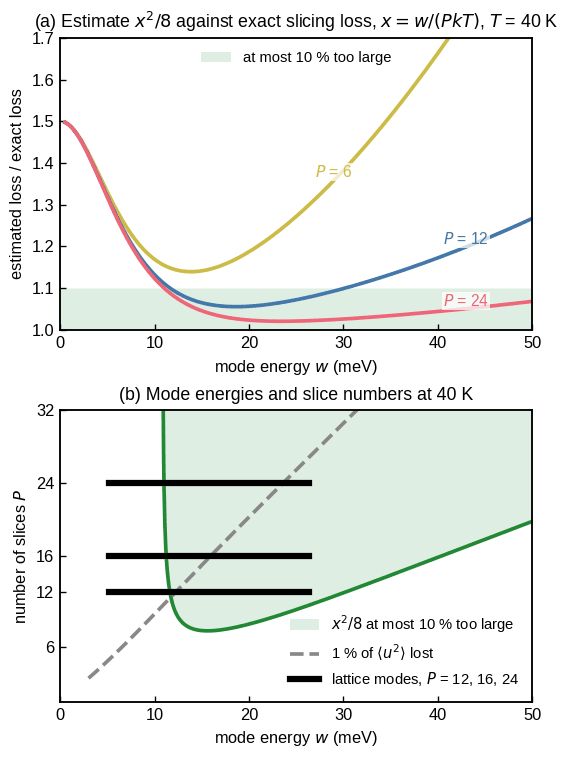

A harmonic oscillator well above its quantum temperature obeys equipartition. One far below it has only zero-point motion. Path-integral simulations, which cut imaginary time into $P$ slices, underestimate the mean squared displacement $\langle u^2\rangle$ in both limits, and for many slices the missing fraction falls as $1/P^2$. The coefficient is what changes.

For a mode of energy $w$ at temperature $T$, let $x=w/(PkT)$. The zero-point limit gives a loss of $x^2/8$. Panel (a) divides this estimate by the exact harmonic result at 40 K. Follow the three curves to the left axis, where the mode becomes classical: dividing 1/8 by the height at which they meet gives the equipartition coefficient, 1/12.

So where does the zero-point formula suffice? At $P=12$, the blue curve lies in the green band, at most 10% too large, from about 12 to 30 meV. With $kT=3.45$ meV, these ends correspond to

$$w\approx3.5\,kT \quad\text{and}\quad x\approx\frac{30}{12\times3.45}\approx0.7.$$

The two ends have different origins. In panel (b), the left edge of the green region is almost vertical at large $P$: extra slices cannot make a thermally excited mode a zero-point one. The right edge slopes upwards, because there finer slicing does help, by reducing $x$.

The black bars span the modes of a model lattice with rough KTaO₃-like parameters. Their soft ends lie outside the green region at every $P$ shown. Yet follow the lowest bar to the green edge and see how close the dashed line passes. The formula starts to fail there just as the loss itself drops to about 1%, so a 10% overestimate amounts to only 0.1% of that mode's $\langle u^2\rangle$. For choosing $P$, $x^2/8$ therefore serves the whole bar at $P=12$; for correcting a soft mode's loss accurately, use the exact expression.